\section*{Filling time of a nanowire template under diffusion control}

A metal wire that grows from the base of a pore shortens the path along which its ions arrive. The filling time therefore follows from an integral over the wire height, and a single division of length by initial speed gives a different answer. This page works through that error for copper wires in an alumina template of thickness 50 $\mu$m.

\subsection*{Premises and conventions}

The pores are straight, parallel and equal, with length $L$ and constant cross-section. Each wire has a flat front at height $h$ above the base, so $h=0$ at the start and $h=L$ when the pore is full. The following premises hold throughout.

\begin{itemize}
\item The metal is deposited by the reduction of $\mathrm{Cu^{2+}}$ ions to $\mathrm{Cu}$, with two electrons per ion. All the current goes into this reaction, and the deposit is compact with molar volume $V_m$.
\item The ion concentration is zero at the front and $c$ in the stirred bulk. Between them the solution is at rest, and the ions move by diffusion alone with coefficient $D$.
\item The concentration profile is quasi-steady: at each instant the same number of ions per unit time crosses every plane between bulk and front.
\item The flux $J$ (amount per area and time) and the current density $i=zFJ$ refer to the pore cross-section. Both count as positive for deposition, $F$ is the Faraday constant, and the charge number $z$ of the ion is two.
\end{itemize}

Outside the pores lies a diffusion layer of thickness $\delta$. It covers the whole template face, while the pores occupy a fraction $p$ of that face. The concentration is taken as uniform over the plane of the pore mouths, with value $c_m$. Conservation of ions between the outer layer and the open part of the pore then reads
\begin{equation}
pJ=\frac{D(c-c_m)}{\delta},\qquad J=\frac{D\,c_m}{L-h}.
\label{eq:series}
\end{equation}
Eliminating $c_m$ gives
\begin{equation}
J=\frac{Dc}{L-h+d},\qquad d=p\,\delta .
\label{eq:flux}
\end{equation}
The length $d$ is the thickness of an outer layer that has the same cross-section as the pores and the same resistance to diffusion as the real layer. The formulas below for the flux, the current and the filling time use this equivalent length.

The bulk concentration is set to 100 mol/m$^3$. The other parameters are assumed values of a model system: $D=$ 500 $\mu$m$^2$/s, $V_m=$ 7 cm$^3$/mol, $\delta=$ 100 $\mu$m and $p=$ 20\%. They give $d=$ 20 $\mu$m. The times and currents below are results of this model.

It is convenient to collect three factors in one constant,
\begin{equation}
K=V_mDc,
\label{eq:K}
\end{equation}
which has the dimension of a diffusion coefficient and the value 0.350 $\mu$m$^2$/s here.

\subsection*{Wrong attempt: the path stays at its initial length}

\textbf{This derivation is wrong. Its result must not be used.}

The ions have to cross the outer layer and the pore, so the diffusion path is $L+d$ and the flux is
\begin{equation}
J=\frac{Dc}{L+d}.
\label{eq:wrongflux}
\end{equation}
Each mole of ions adds a volume $V_m$ of metal. The front therefore rises at the speed
\begin{equation}
\frac{dh}{dt}=V_mJ=\frac{K}{L+d}.
\label{eq:wrongspeed}
\end{equation}
This speed is constant, and the pore is full after
\begin{equation}
t_{\mathrm{wrong}}=\frac{L(L+d)}{K}.
\label{eq:wrongtime}
\end{equation}
For the model template this gives 10000 s, at a steady current density of 138 A/m$^2$.

\subsection*{The symptom}

Stop the deposition in thought when the wire has reached half the pore length, and resume it at once. The interruption takes no time and changes nothing in the pore, so the total filling time must stay the same.

According to equation \eqref{eq:wrongspeed}, the first half takes $(L/2)(L+d)/K$. What remains is an open pore of length $L/2$ with a metal base, which is again a template to be filled. Equation \eqref{eq:wrongtime}, applied to this shorter template, gives $(L/2)(L/2+d)/K$. The sum is
\begin{equation}
t_2=\frac{L}{K}\left(\frac{3L}{4}+d\right),
\label{eq:half}
\end{equation}
which is shorter than $t_{\mathrm{wrong}}$ by $(L/2)^2/K$. One and the same process has received two different durations, so the derivation contradicts itself.

The current shows the same fault. When the front reaches the mouth, the open part of the pore has vanished and the outer layer alone remains. The flux must then be $Dc/d$, whereas equation \eqref{eq:wrongflux} still gives $Dc/(L+d)$.

A check of the total charge does not reveal the error. The wrong current density multiplied by the wrong time is
\begin{equation}
\frac{zFDc}{L+d}\cdot\frac{L(L+d)}{V_mDc}=\frac{zFL}{V_m},
\label{eq:charge}
\end{equation}
and this is the charge per area that Faraday's law requires for a wire of length $L$. The current is too small and the time too long by factors that cancel in the product.

\subsection*{The faulty line}

The fault lies in equation \eqref{eq:wrongflux}, once it is used for $h>0$. It agrees with equation \eqref{eq:flux} at $h=0$. At height $h$, however, the lowest part of the pore is filled with metal, and the ions no longer have to cross it. The path is $L-h+d$. Equation \eqref{eq:wrongspeed} carries the initial path through the whole filling and so turns a speed that depends on $h$ into a constant.

\subsection*{Mended derivation}

With the flux of equation \eqref{eq:flux}, the front rises at the speed
\begin{equation}
\frac{dh}{dt}=\frac{K}{L-h+d}.
\label{eq:speed}
\end{equation}
Separating the variables and integrating from the empty to the full pore gives
\begin{equation}
t_{\mathrm{fill}}=\frac{1}{K}\int_0^L (L-h+d)\,dh
=\frac{1}{K}\left(\frac{L^2}{2}+Ld\right),
\label{eq:integral}
\end{equation}
and with the definition of $K$
\begin{equation}
t_{\mathrm{fill}}=\frac{L(L/2+d)}{V_mDc}.
\label{eq:result}
\end{equation}
The bracket in equation \eqref{eq:integral} is $L$ times the path averaged over the wire height, $L/2+d$. The pore contributes half its length to this average because its open part shrinks linearly with $h$ from $L$ to zero. The outer layer contributes its full equivalent length because it does not shrink.

The current follows from the remaining path $\ell=L-h+d$. Equation \eqref{eq:speed} becomes $d\ell/dt=-K/\ell$, with $\ell=L+d$ at $t=0$. Its solution and the current density are
\begin{equation}
\ell(t)=\sqrt{(L+d)^2-2Kt},\qquad
i(t)=\frac{zFDc}{\sqrt{(L+d)^2-2Kt}} .
\label{eq:current}
\end{equation}
The current rises as the wire approaches the mouth. The pore is full when $\ell=d$, and inserting this value into equation \eqref{eq:current} returns equation \eqref{eq:result}. Over the whole filling the current grows by the factor $(L+d)/d$.

The interruption that exposed the wrong attempt now causes no conflict. Integrating to $h=L/2$ gives the time for the first half,
\begin{equation}
t_{1/2}=\frac{1}{K}\,\frac{L}{2}\left(\frac{3L}{4}+d\right).
\label{eq:firsthalf}
\end{equation}
Equation \eqref{eq:result} with $L/2$ in place of $L$ gives $(L/2)(L/4+d)/K$ for the second half. The two parts add up to $t_{\mathrm{fill}}$.

\subsection*{From the wrong result to the right one}

The symptom can be turned into a repair. Divide the pore into $m$ equal stages and measure the path afresh at the start of each stage, but keep it fixed within the stage. Stage $j$ starts at the height $(j-1)L/m$, so the total time is
\begin{equation}
t_m=\frac{L}{mK}\sum_{j=1}^{m}\left[L+d-\frac{(j-1)L}{m}\right]
=\frac{1}{K}\left[\frac{m+1}{m}\,\frac{L^2}{2}+Ld\right].
\label{eq:stages}
\end{equation}
For $m=1$ this is the wrong result \eqref{eq:wrongtime}, and for $m=2$ it is equation \eqref{eq:half}. The excess over the right result is $(L^2/2)/(mK)$, which tends to zero as $m$ grows. The integral in equation \eqref{eq:integral} is the limit in which the path is measured afresh at every height.

\subsection*{Size of the error}

Subtracting equation \eqref{eq:result} from equation \eqref{eq:wrongtime} gives
\begin{equation}
t_{\mathrm{wrong}}-t_{\mathrm{fill}}=\frac{1}{K}\,\frac{L^2}{2},\qquad
\frac{t_{\mathrm{wrong}}}{t_{\mathrm{fill}}}=1+\frac{L/2}{L/2+d}.
\label{eq:error}
\end{equation}
The difference in time does not depend on the outer layer. The ratio does: it equals two for $d=0$ and falls towards one as $d/L$ grows, because the part of the path that stays constant then dominates.

For the model template the two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Path fixed (wrong) & Path shrinking \\
\hline
Filling time (s) & 10000 & 6430 \\
Current density at the start (A/m$^2$) & 138 & 138 \\
Current density at the mouth (A/m$^2$) & 138 & 482 \\
\hline
\end{tabular}
\end{center}

The fixed path overestimates the filling time by 3570 s, or 55.6\%. At the moment when the pore is full, the wrong calculation still places the front at a height of 32.1 $\mu$m. The right calculation assigns 63.9\% of the filling time to the first half of the wire, and the current grows by a factor of 3.50 from start to finish.

The front height $h$ runs from the base to the mouth of the pore in the plot, which shows the time needed to reach each height, with $L=$ 50 $\mu$m, $d=$ 20 $\mu$m and $K=$ 0.350 $\mu$m$^2$/s held fixed. The two curves leave the base with the same slope, but the curve for the shrinking path flattens as the wire grows, and the gap between them is widest at the mouth. The horizontal line marks $t_{\mathrm{fill}}$ and meets the curve for the fixed path at 32.1 $\mu$m, well short of the mouth.

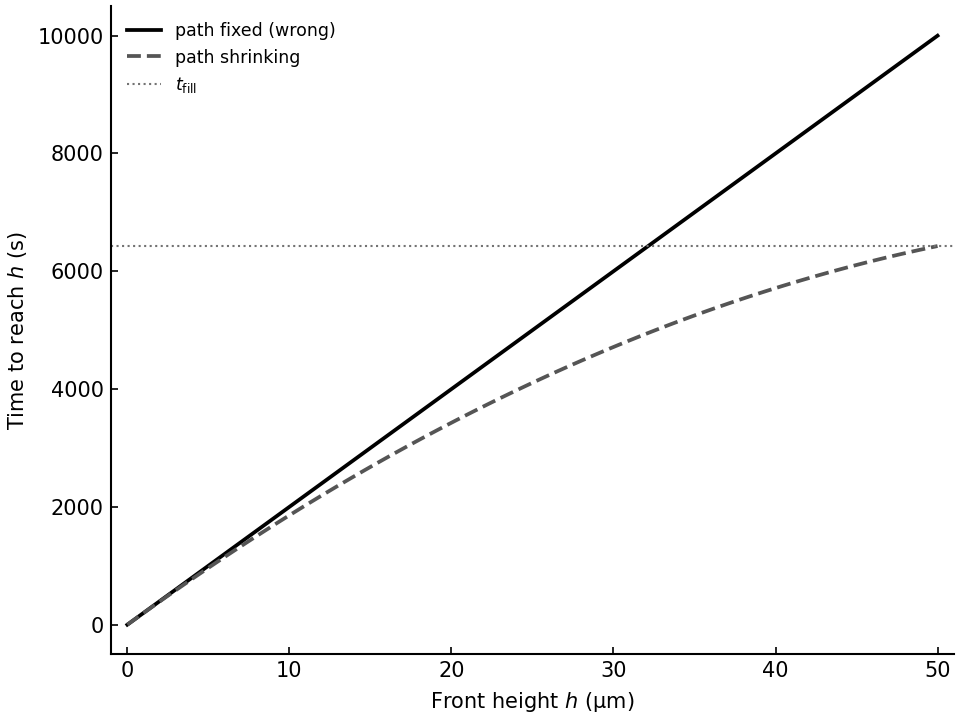

The same ratio enters when $D$ is deduced from a measured filling time with $L$, $d$, $c$ and $V_m$ known. Both time formulas are inversely proportional to $D$, so the fixed path yields a diffusion coefficient that is too large by the factor 1.56.

\subsection*{Check of the quasi-steady premise}

The ions cross the open part of the pore and the outer layer with its real thickness $\delta$. Diffusion over this distance takes a time of order $(L-h+\delta)^2/D$. The flux, and with it the speed $K/\ell$ of the front, depends on $\ell=L-h+d$. At this speed the front would need the time $\ell^2/K$ to advance by the length $\ell$. The ratio of the first time to the second is
\begin{equation}
\frac{K}{D}\left(\frac{L-h+\delta}{L-h+d}\right)^2
=V_mc\left(\frac{L-h+\delta}{L-h+p\,\delta}\right)^2 .
\label{eq:quasi}
\end{equation}
Since $p<1$, the ratio grows with $h$ and reaches its largest value, $V_mc/p^2$, when the front is at the mouth. The quasi-steady premise requires this value to be much smaller than one. In the model it is 0.0175, so the profile can adjust while the path $\ell$ hardly changes.